\section{Closed solution of the four-level compensation model}

A non-degenerate semiconductor contains shallow donors of density $N_D$, shallow acceptors of density $N_A$, deep donors of density $N_{DD}>0$ and deep acceptors of density $N_{DA}>0$. The following premises define the model.
\begin{itemize}
\item All shallow donors are positive and all shallow acceptors are negative. They enter through the net shallow doping $D=N_D-N_A$, which may have either sign.
\item A deep donor is neutral or singly positive, and a deep acceptor is neutral or singly negative. The two are separate, independent centres.
\item The crystal is uniform, neutral and in thermal equilibrium at temperature $T$.
\item Free carriers are left out of the charge balance in Problems 1 to 5. Problem 6 restores them.
\end{itemize}
Energies are electron energies measured from the valence band edge, so $E_v=0$ and $E_c=E_g$. The Fermi level $E_F$ enters through $x=\exp(E_F/kT)$, which is positive for every real $E_F$.

\paragraph{Problem 1. Level factors.}
Express the ionised fractions $f_D$ of the deep donors and $f_A$ of the deep acceptors as rational functions of $x$.

\paragraph{Solution.}
In the grand canonical ensemble a state of energy $E$ with $M$ electrons has the weight $\exp[-(E-ME_F)/kT]$. The neutral donor holds one electron more than the positive donor. Let $E_{DD}$ be the energy of the neutral donor minus that of the positive donor, and let $g_D$ be the degeneracy of the neutral state divided by that of the positive state. The weight of the neutral state relative to the positive state is then $g_D\exp[(E_F-E_{DD})/kT]$, and
\begin{equation}
f_D=\frac{1}{1+g_D\,e^{(E_F-E_{DD})/kT}}=\frac{x_d}{x+x_d},\qquad x_d=\frac{1}{g_D}\,e^{E_{DD}/kT}.
\label{eq:fd}
\end{equation}
The negative acceptor holds one electron more than the neutral acceptor. Let $E_{DA}$ be the energy of the negative acceptor minus that of the neutral acceptor, and let $g_A$ be the degeneracy of the neutral state divided by that of the negative state. The weight of the neutral state relative to the negative state is $g_A\exp[(E_{DA}-E_F)/kT]$, so that
\begin{equation}
f_A=\frac{1}{1+g_A\,e^{(E_{DA}-E_F)/kT}}=\frac{x}{x+x_a},\qquad x_a=g_A\,e^{E_{DA}/kT}.
\label{eq:fa}
\end{equation}
The degeneracy ratio divides in $x_d$ and multiplies in $x_a$, because both ratios are defined with the neutral state in the numerator. Each level factor is the value of $x$ at which half of the centres are ionised.

\paragraph{Problem 2. The quadratic.}
Write the neutrality condition without free carriers and reduce it to a polynomial equation for $x$.

\paragraph{Solution.}
In units of the elementary charge, the fixed charge density is
\begin{equation}
F(x)=D+\frac{N_{DD}\,x_d}{x+x_d}-\frac{N_{DA}\,x}{x+x_a},
\label{eq:F}
\end{equation}
and neutrality requires $F(x)=0$. Multiplication by $(x+x_d)(x+x_a)$ gives
\begin{equation}
D(x+x_d)(x+x_a)+N_{DD}x_d(x+x_a)-N_{DA}x(x+x_d)=0 .
\end{equation}
The coefficient of $x^2$ is $D-N_{DA}$. The coefficient of $x$ is $D(x_d+x_a)+N_{DD}x_d-N_{DA}x_d$, and the constant term is $(D+N_{DD})x_dx_a$. A change of the overall sign yields
\begin{equation}
(N_{DA}-D)\,x^2+\bigl[(N_{DA}-D-N_{DD})\,x_d-D\,x_a\bigr]x-(D+N_{DD})\,x_dx_a=0 .
\label{eq:quad}
\end{equation}
The multiplier is positive for $x>0$, so the positive roots of \eqref{eq:quad} are the positive roots of $F$.

\paragraph{Problem 3. The compensation window.}
For which net shallow doping does \eqref{eq:quad} have a positive root, and how many are there?

\paragraph{Solution.}
The derivative of \eqref{eq:F} is
\begin{equation}
F'(x)=-\frac{N_{DD}\,x_d}{(x+x_d)^2}-\frac{N_{DA}\,x_a}{(x+x_a)^2}<0 .
\end{equation}
Hence $F$ falls strictly from $F(0)=D+N_{DD}$ towards $F(\infty)=D-N_{DA}$, a limit that it does not reach at finite $x$. A continuous, strictly decreasing function has a zero in $0<x<\infty$ if and only if the first value is positive and the second is negative, and that zero is single. The condition is
\begin{equation}
-N_{DD}<D<N_{DA}.
\label{eq:window}
\end{equation}
Inside this window there is one positive root, and outside it, edges included, there is none.

The two edges have a direct meaning. At $D\ge N_{DA}$ the deep acceptors cannot take up all the electrons released by the net shallow donors. With free electrons of density $n$ and holes of density $p$ restored, neutrality reads $n=p+D+N_{DD}f_D-N_{DA}f_A$. Since $p>0$, $f_D>0$ and $f_A<1$, it follows that $n>D-N_{DA}$. At $D\le-N_{DD}$ the same argument with the charges exchanged gives $p>-D-N_{DD}$.

\paragraph{Problem 4. The closed root.}
Solve \eqref{eq:quad} inside the window, in a form that avoids the subtraction of nearly equal numbers.

\paragraph{Solution.}
Define
\begin{equation}
A=N_{DA}-D,\qquad C=N_{DD}+D,\qquad B=(A-N_{DD})\,x_d-D\,x_a .
\label{eq:abc}
\end{equation}
Inside the window $A>0$ and $C>0$, and \eqref{eq:quad} reads $Ax^2+Bx-Cx_dx_a=0$. The product of its roots is $-Cx_dx_a/A<0$, so the positive root belongs to the upper sign of the square root:
\begin{equation}
x=\frac{-B+\sqrt{B^2+4ACx_dx_a}}{2A}=\frac{2Cx_dx_a}{B+\sqrt{B^2+4ACx_dx_a}} .
\label{eq:root}
\end{equation}
The second form follows from the first when numerator and denominator are multiplied by $B+\sqrt{B^2+4ACx_dx_a}$. For $B\le0$ the first form adds two non-negative terms, and for $B>0$ the second form does so. With this choice no cancellation occurs at the final step. The Fermi level is
\begin{equation}
E_F=kT\ln x .
\label{eq:ef}
\end{equation}

\paragraph{Problem 5. Pinning when the acceptor level lies above the donor level.}
Let $r=x_d/x_a\to0$ at fixed densities inside the window. Find the Fermi level for $D>0$, $D=0$ and $D<0$.

\paragraph{Solution.}
Division of $B$ by $x_a$ gives $B/x_a=(A-N_{DD})r-D$, which tends to $-D$.

For $D>0$ the first form of \eqref{eq:root} gives
\begin{equation}
\frac{x}{x_a}=\frac{-B/x_a+\sqrt{(B/x_a)^2+4ACr}}{2A}\;\to\;\frac{D}{N_{DA}-D}.
\end{equation}
For $D<0$ the second form gives
\begin{equation}
\frac{x}{x_d}=\frac{2C}{B/x_a+\sqrt{(B/x_a)^2+4ACr}}\;\to\;\frac{N_{DD}+D}{|D|}.
\end{equation}
For $D=0$ one has $A=N_{DA}$, $C=N_{DD}$ and $B/x_a=(N_{DA}-N_{DD})r$. The second form becomes
\begin{equation}
\frac{x}{\sqrt{x_dx_a}}=\frac{2N_{DD}\sqrt r}{(N_{DA}-N_{DD})r+\sqrt{(N_{DA}-N_{DD})^2r^2+4N_{DA}N_{DD}r}}\;\to\;\sqrt{\frac{N_{DD}}{N_{DA}}} .
\end{equation}
With the level factors of \eqref{eq:fd} and \eqref{eq:fa}, the limiting Fermi levels are
\begin{equation}
E_F\to
\begin{cases}
E_{DA}+kT\ln\dfrac{g_A D}{N_{DA}-D}, & D>0,\\[2ex]
\dfrac{E_{DD}+E_{DA}}{2}+\dfrac{kT}{2}\ln\dfrac{g_AN_{DD}}{g_DN_{DA}}, & D=0,\\[2ex]
E_{DD}+kT\ln\dfrac{N_{DD}+D}{g_D|D|}, & D<0.
\end{cases}
\label{eq:pin}
\end{equation}
For $D>0$ the electrons left over from the shallow levels occupy the fraction $f_A\to D/N_{DA}$ of the deep acceptors, and the deep donors stay neutral. For $D<0$ the missing electrons come from the fraction $f_D\to|D|/N_{DD}$ of the deep donors, and the deep acceptors stay neutral. The sign of the net shallow doping thus selects the level that pins the Fermi level.

\paragraph{Problem 6. Return of the free carriers.}
Let $x_0$ be the root \eqref{eq:root}. Find the first-order displacement of the Fermi level when free carriers enter the charge balance.

\paragraph{Solution.}
For non-degenerate bands with effective densities of states $N_c$ and $N_v$, the carrier densities at $x_0=\exp(E_F/kT)$ are
\begin{equation}
n_0=N_c\,e^{(E_F-E_g)/kT},\qquad p_0=N_v\,e^{-E_F/kT}.
\label{eq:np}
\end{equation}
Write the displaced root as $x_0e^{u}$. Full neutrality is
\begin{equation}
F(x_0e^{u})+p_0e^{-u}-n_0e^{u}=0 .
\label{eq:full}
\end{equation}
The slope of the fixed charge with respect to $u$ at $u=0$ is $x_0F'(x_0)=-S$, where
\begin{equation}
S=N_{DD}f_D(1-f_D)+N_{DA}f_A(1-f_A),
\end{equation}
with both fractions taken at $x_0$. Since $F(x_0)=0$, expansion of \eqref{eq:full} to first order in $u$ gives $p_0-n_0-(S+n_0+p_0)u=0$, and therefore
\begin{equation}
u=\frac{p_0-n_0}{S+n_0+p_0},\qquad \delta E_F=kT\,u .
\label{eq:shift}
\end{equation}
The quantity $S$ acts as a charge buffer: centres that are partly ionised resist a displacement of the Fermi level, while centres that are completely neutral or completely ionised contribute nothing to it.

\paragraph{Problem 7. High-purity semi-insulating 4H-SiC.}
A model of high-purity semi-insulating 4H-SiC has two intrinsic deep levels, a donor and an acceptor belonging to separate lattice defects. Three samples at $T=600\,\mathrm{K}$ differ in their residual shallow impurities:
\begin{itemize}
\item sample 1 has $N_D=8 \times 10^{14}\,\mathrm{cm^{-3}}$ and $N_A=3 \times 10^{14}\,\mathrm{cm^{-3}}$;
\item sample 2 has $N_D=N_A=5 \times 10^{14}\,\mathrm{cm^{-3}}$;
\item sample 3 has $N_D=3 \times 10^{14}\,\mathrm{cm^{-3}}$ and $N_A=8 \times 10^{14}\,\mathrm{cm^{-3}}$.
\end{itemize}
The gap is $E_g=3.26\,\mathrm{eV}$ (compiled value, Deguchi 2016, temperature not stated), and the model uses it at the temperature above. All other parameters are assumed:
\begin{itemize}
\item deep donors: $N_{DD}=2 \times 10^{15}\,\mathrm{cm^{-3}}$, $E_{DD}=1.4\,\mathrm{eV}$, $g_D=2$;
\item deep acceptors: $N_{DA}=3 \times 10^{15}\,\mathrm{cm^{-3}}$, $E_{DA}=2.0\,\mathrm{eV}$, $g_A=2$;
\item bands at this temperature: $N_c=5 \times 10^{19}\,\mathrm{cm^{-3}}$, $N_v=7 \times 10^{19}\,\mathrm{cm^{-3}}$.
\end{itemize}
Find the Fermi level and the carrier densities, and check the neglect of free carriers.

\paragraph{Solution.}
The net shallow doping is $D=5.00 \times 10^{14}\,\mathrm{cm^{-3}}$ in sample 1, zero in sample 2 and $-5.00 \times 10^{14}\,\mathrm{cm^{-3}}$ in sample 3. All three values lie inside the window \eqref{eq:window}, so each sample has one Fermi level. The thermal energy is $kT=51.7\,\mathrm{meV}$, and the ratio of the level factors is $x_d/x_a=2.28 \times 10^{-6}$.

In sample 1, $B<0$ and the first form of \eqref{eq:root} applies. In samples 2 and 3, $B>0$ and the second form applies. Equations \eqref{eq:ef}, \eqref{eq:np} and \eqref{eq:shift} then give the following table, whose second row is the limit \eqref{eq:pin}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Sample 1 & Sample 2 & Sample 3\\
\hline
$E_F$ (eV), closed root & $1.953$ & $1.690$ & $1.421$\\
$E_F$ (eV), limit & $1.953$ & $1.690$ & $1.421$\\
$f_D$ & $1.14 \times 10^{-5}$ & $0.00185$ & $0.250$\\
$f_A$ & $0.167$ & $0.00123$ & $6.84 \times 10^{-6}$\\
$n_0$ ($\mathrm{cm^{-3}}$) & $5.22 \times 10^{8}$ & $3.22 \times 10^{6}$ & $1.79 \times 10^{4}$\\
$p_0$ ($\mathrm{cm^{-3}}$) & $2780$ & $4.51 \times 10^{5}$ & $8.12 \times 10^{7}$\\
$\delta E_F$ (eV) & $-6.5 \times 10^{-8}$ & $-1.9 \times 10^{-8}$ & $1.1 \times 10^{-8}$\\
\hline
\end{tabular}
\end{center}

The closed root and the limit differ most in sample 2, by $0.016\,\mathrm{meV}$. The last row shows that the free carriers displace the Fermi level by far less than $kT$ in every sample, which supports their omission from the quadratic for these parameters.

From sample 1 to sample 3 the Fermi level drops by $0.532\,\mathrm{eV}$, from the neighbourhood of the deep acceptor level to that of the deep donor level. The majority carriers change from electrons to holes.

The Fermi level $E_F$ from the closed root \eqref{eq:root} is plotted against the net shallow doping $D$ across the compensation window, with $T=600\,\mathrm{K}$ and the deep-level parameters of the samples held fixed. It lies near $E_{DD}$ over most of the range $D<0$ and near $E_{DA}$ over most of the range $D>0$, with a steep step at $D=0$. Towards the lower edge of the window it falls away from $E_{DD}$, and towards the upper edge it rises away from $E_{DA}$.

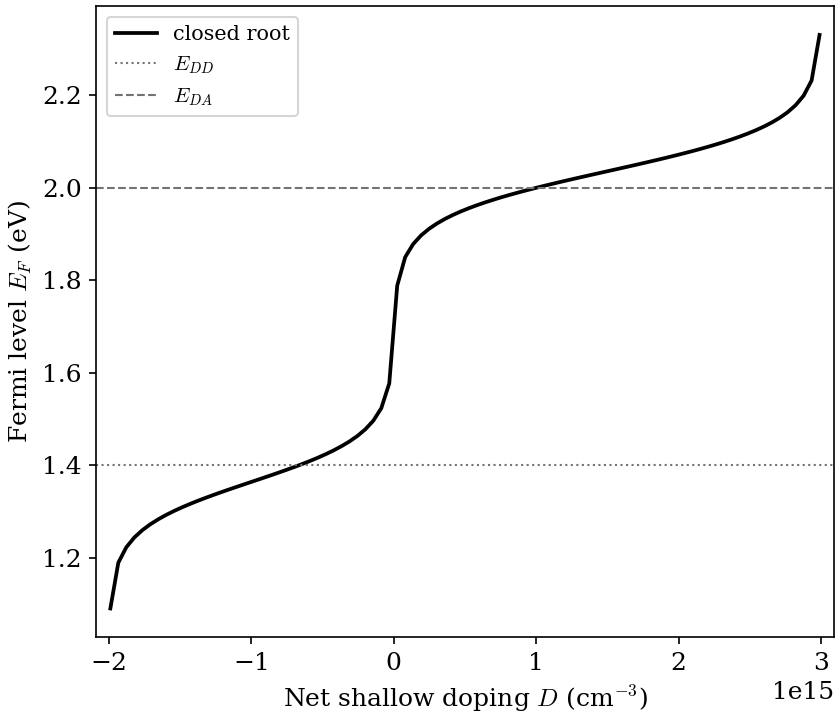

The effect of the deep centres follows from a comparison with the same crystal without them. Neutrality would then read $n-p=D$, so sample 1 would have $n>D$. The deep acceptors lower its electron density by a factor greater than $D/n_0=9.58 \times 10^{5}$. In sample 3, $p>|D|$ would hold without deep centres, and the deep donors lower the hole density by a factor greater than $|D|/p_0=6.16 \times 10^{6}$. The model therefore tolerates a residual net doping of either sign, as long as it stays between $-N_{DD}$ and $N_{DA}$ and the displacement \eqref{eq:shift} remains small compared with $kT$.